An exciton, a bound electron–hole pair, can give up its energy as light. How much light it sends out in all directions is a job for an integrating sphere. A lens catches only a cone of that light, and the share it catches depends on how the emitting dipole is oriented. Yet two lens readings can replace the sphere when we want to compare two excitons.

Take a free-standing model sheet with the symmetry of monolayer WSe$_2$, in thermal equilibrium at 77 K. Its bright exciton radiates like dipoles lying in the sheet, with all in-plane directions equally represented. Its spin-forbidden exciton radiates like a dipole standing upright. The two emit at slightly different photon energies, so a spectrometer can separate their signals as a lens of numerical aperture 0.65 swings from above the sheet (0°) to edge-on (90°).

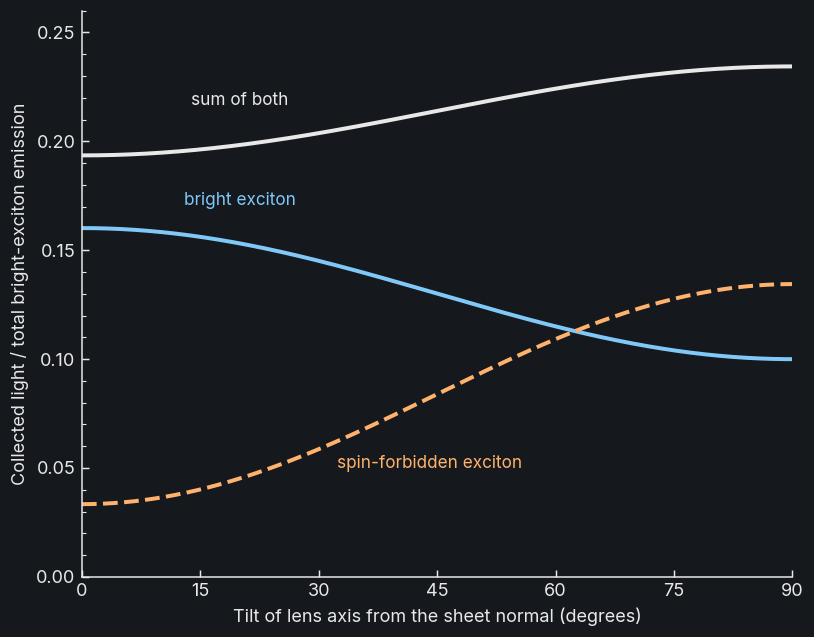

Look for the two positions in which each dipole lies at right angles to the lens axis. For the bright exciton this is the left end of the blue curve; for the spin-forbidden one it is the right end of the dashed curve. A round lens cannot tell these two situations apart, so it catches the same fraction $F$ of the total emission, $P_\text{b}$ or $P_\text{sf}$, in each:

$$\frac{S_\text{sf}(90^\circ)}{S_\text{b}(0^\circ)}=\frac{F\,P_\text{sf}}{F\,P_\text{b}}=\frac{P_\text{sf}}{P_\text{b}} .$$

Here $S$ is the collected signal. Read the two heights and divide: the spin-forbidden exciton emits about 0.84 times as much light as the bright one. We never needed the value of $F$.

Now find where the curves cross. The signals are equal there, but the total emissions are not: at that tilt the lens catches a larger share of the upright dipole's light.

The 0.84 itself rests on a dipole strength known only to order of magnitude, and it omits screening by the sheet, which would lower the whole dashed curve some 16 to 64 times. The crossing would then disappear, but the rule for comparing the two ends would still hold.